# Steady hydrogen coverage: limits and scaling

**Problem.** A model Si(100) surface at 600 °C faces hydrogen at 1 atm. Adsorption is dissociative and needs two bare sites; desorption is first order in the monohydride coverage. Find the steady coverage, its limits with their leading corrections, and the crossovers in each parameter.

**Conventions.** $\theta$ is the fraction of the $N_s$ sites per area that hold one H atom. $F$ is the flux of H$_2$ molecules, and $s$ is the probability that a molecule striking the bare surface dissociates and sticks. The constant $k$ is defined by $\dot\theta=-k\theta$ for desorption alone, so the desorbing molecular flux is $N_sk\theta/2$. The adsorption probability is taken as $s(1-\theta)^2$.

## (a) Dimensional analysis and balance

$F$, $N_s$ and $k$ have dimensions area$^{-1}$ time$^{-1}$, area$^{-1}$ and time$^{-1}$. Three quantities in two independent dimensions leave one dimensionless product, $F/(N_sk)$. Each adsorbed molecule supplies two atoms, so

$$\frac{d\theta}{dt}=\frac{2sF}{N_s}(1-\theta)^2-k\theta .$$

Dividing by $k$ shows that $s$ and the product enter the steady state through a single group:

$$a=\frac{2sF}{N_sk},\qquad a(1-\theta)^2=\theta .$$

## (b) Solution and stability

The balance is $a\theta^2-(2a+1)\theta+a=0$, with discriminant $(2a+1)^2-4a^2=4a+1$. The product of the roots is 1, so one root lies below 1 and the other above. The physical root is

$$\theta=\frac{2a+1-\sqrt{4a+1}}{2a},\qquad 1-\theta=\frac{2}{1+\sqrt{4a+1}} .$$

Between 0 and this root $d\theta/dt$ is positive; between this root and 1 it is negative. Every initial coverage from 0 to 1 therefore approaches it. Linearising about it gives the relaxation rate

$$\lambda=k\,[1+2a(1-\theta)]=k\sqrt{4a+1},$$

which tends to $k$ for $a\to0$ and grows as $2k\sqrt a$ for $a\to\infty$.

## (c) Small and large $a$

**Small $a$.** Inserting $\theta\approx a$ into $\theta=a(1-\theta)^2$ gives

$$\theta=a-2a^2+O(a^3).$$

**Large $a$.** Write $1-\theta=(\sqrt{4a+1}-1)/(2a)$ and expand the root in $1/(4a)$:

$$1-\theta=a^{-1/2}-\frac{1}{2a}+\frac{1}{8a^{3/2}}+\dots$$

The bare fraction thus falls as $a^{-1/2}$: two bare sites are needed for adsorption, so $(1-\theta)^2\approx1/a$.

**Each parameter.** Let $X$ be one parameter, the others being fixed, let $X_1$ be its value at $a=1$, and let $\rho=X/X_1$. For $F$ and $s$, $a=\rho$; for $k$ and $N_s$, $a=1/\rho$.

| $X$ | $X_1$ | small $\rho$ | large $\rho$ |
|---|---|---|---|
| $F$ | $N_sk/(2s)$ | $\theta\approx\rho-2\rho^2$ | $1-\theta\approx\rho^{-1/2}-1/(2\rho)$ |
| $s$ | $N_sk/(2F)$ | $\theta\approx\rho-2\rho^2$ | $1-\theta\approx\rho^{-1/2}-1/(2\rho)$ |
| $k$ | $2sF/N_s$ | $1-\theta\approx\rho^{1/2}-\rho/2$ | $\theta\approx1/\rho-2/\rho^2$ |
| $N_s$ | $2sF/k$ | $1-\theta\approx\rho^{1/2}-\rho/2$ | $\theta\approx1/\rho-2/\rho^2$ |

## (d) Where the crossover lies

Differentiating $\ln a=\ln\theta-2\ln(1-\theta)$ gives the local exponents

$$\frac{d\ln\theta}{d\ln a}=\frac{1-\theta}{1+\theta},\qquad \frac{d\ln(1-\theta)}{d\ln a}=-\frac{\theta}{1+\theta}.$$

Three markers follow:

- $a=3/4$, $\theta=1/3$: both exponents are halfway between their limits.
- $a=1$, $\theta=(3-\sqrt5)/2$: the leading laws $\theta\approx a$ and $\theta\approx1$ meet, as do $1-\theta\approx1$ and $1-\theta\approx a^{-1/2}$.
- $a=2$, $\theta=1/2$: half the sites are filled.

The first correction, relative to the leading term, has magnitude $2a$ for $\theta$ at small $a$ and $1/(2\sqrt a)$ for $1-\theta$ at large $a$. Both stay below a tolerance $\delta$ outside the interval

$$\frac{\delta}{2}<a<\frac{1}{4\delta^2},$$

whose ends have the ratio $1/(2\delta^3)$. For $\delta=$ 0.1 the ends are 0.0500 and 25, a ratio of 500.

How closely do the leading laws follow the full solution on either side of the crossover? The plot shows $\theta$ and $1-\theta$ against $a$ with their leading laws, which meet at $a=1$, and marks the ends of the interval for $\delta=$ 0.1. Both full curves run below the corners formed by these laws; $\theta$ approaches the law $\theta\approx a$ towards the left, and $1-\theta$ approaches $a^{-1/2}$ towards the right.

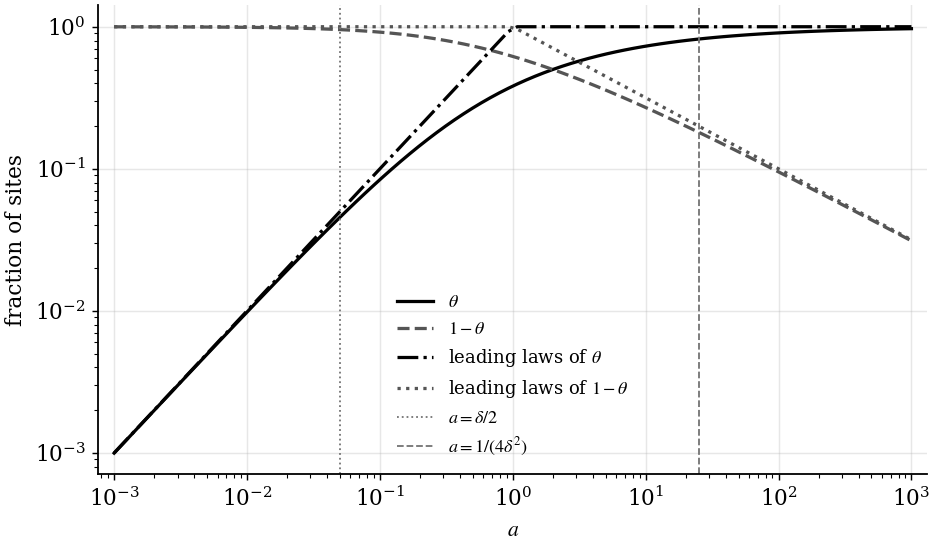

## (e) Temperature

Let the gas be ideal and at the surface temperature $T$, with molecular mass $m$. Then $F=p/\sqrt{2\pi mk_BT}$. Take $s=s_0e^{-E_a/k_BT}$ and $k=\nu e^{-E_d/k_BT}$, with $\Delta E=E_d-E_a>0$. With $y=\Delta E/(k_BT)$,

$$a=A\sqrt y\,e^{y},\qquad A=\frac{2s_0p}{N_s\nu\sqrt{2\pi m\,\Delta E}} .$$

This increases with $y$ from 0 to infinity. Low temperature is therefore the large-$a$ regime and high temperature the small-$a$ regime, with the expansions of part (c). At low temperature the leading term is

$$1-\theta\approx A^{-1/2}y^{-1/4}e^{-y/2}.$$

To find the temperature at which $a=a_c$, square the expression for $a$: $2y\,e^{2y}=2a_c^2/A^2$. With the Lambert function $W$,

$$T_c=\frac{2\Delta E}{k_B\,W(2a_c^2/A^2)} .$$

Since $d\ln a/d(1/k_BT)=\Delta E+k_BT/2$, the apparent activation energy of the bare fraction at fixed pressure is

$$E_{\rm bare}=-\frac{d\ln(1-\theta)}{d(1/k_BT)}=\frac{\theta}{1+\theta}\left(\Delta E+\frac{k_BT}{2}\right).$$

Its prefactor tends to $1/2$ at full coverage and to 0 at zero coverage.

## (f) Numbers

The model parameters are assumed: $N_s=$ 7 × 10¹⁴ cm⁻², $s_0=$ 0.02, $E_a=$ 0.75 eV, $\nu=$ 10¹⁵ s⁻¹ and $E_d=$ 2.5 eV. The molecular mass is 2.016 amu. All results below belong to this model.

At 873.15 K:

- $F=$ 6.36 × 10²³ cm⁻² s⁻¹
- $s=$ 9.38 × 10⁻⁷
- $k=$ 3.72 s⁻¹
- $a=$ 459

Varying the pressure alone gives:

| $p$ (atm) | $a$ | $\theta$ | $1-\theta$ | $-d\ln(1-\theta)/d\ln p$ |
|---|---|---|---|---|
| 1 | 459 | 0.954 | 0.0456 | 0.488 |
| 0.01 | 4.59 | 0.630 | 0.370 | 0.386 |
| 10⁻⁵ | 0.00459 | 0.00455 | 0.995 | 0.00452 |

By the tolerance of part (d), the first row lies in the large-$a$ regime, the second in the crossover interval and the third in the small-$a$ regime.

For the first row, the leading term gives a bare fraction of 0.04669. Including the first correction gives 0.04560, against 0.04561 from the full formula.

The crossover values at $a=1$, each found with the other parameters fixed, are:

- pressure: 0.00218 atm
- sticking probability: 2.04 × 10⁻⁹
- desorption constant: 1700 s⁻¹
- site density: 3.21 × 10¹⁷ cm⁻²

At 1 atm, $a=1$ is reached at 1180 K and half coverage at 1130 K. Both temperatures lie above that of the setting.

The relaxation time $1/\lambda$ is 6.28 ms, and $E_{\rm bare}=$ 0.873 eV.

**Answer.** The model surface at 600 °C and 1 atm has $\theta=$ 0.954. In its large-$a$ regime, raising the pressure by a factor of 100 lowers the leading term of the bare fraction by a factor of 10.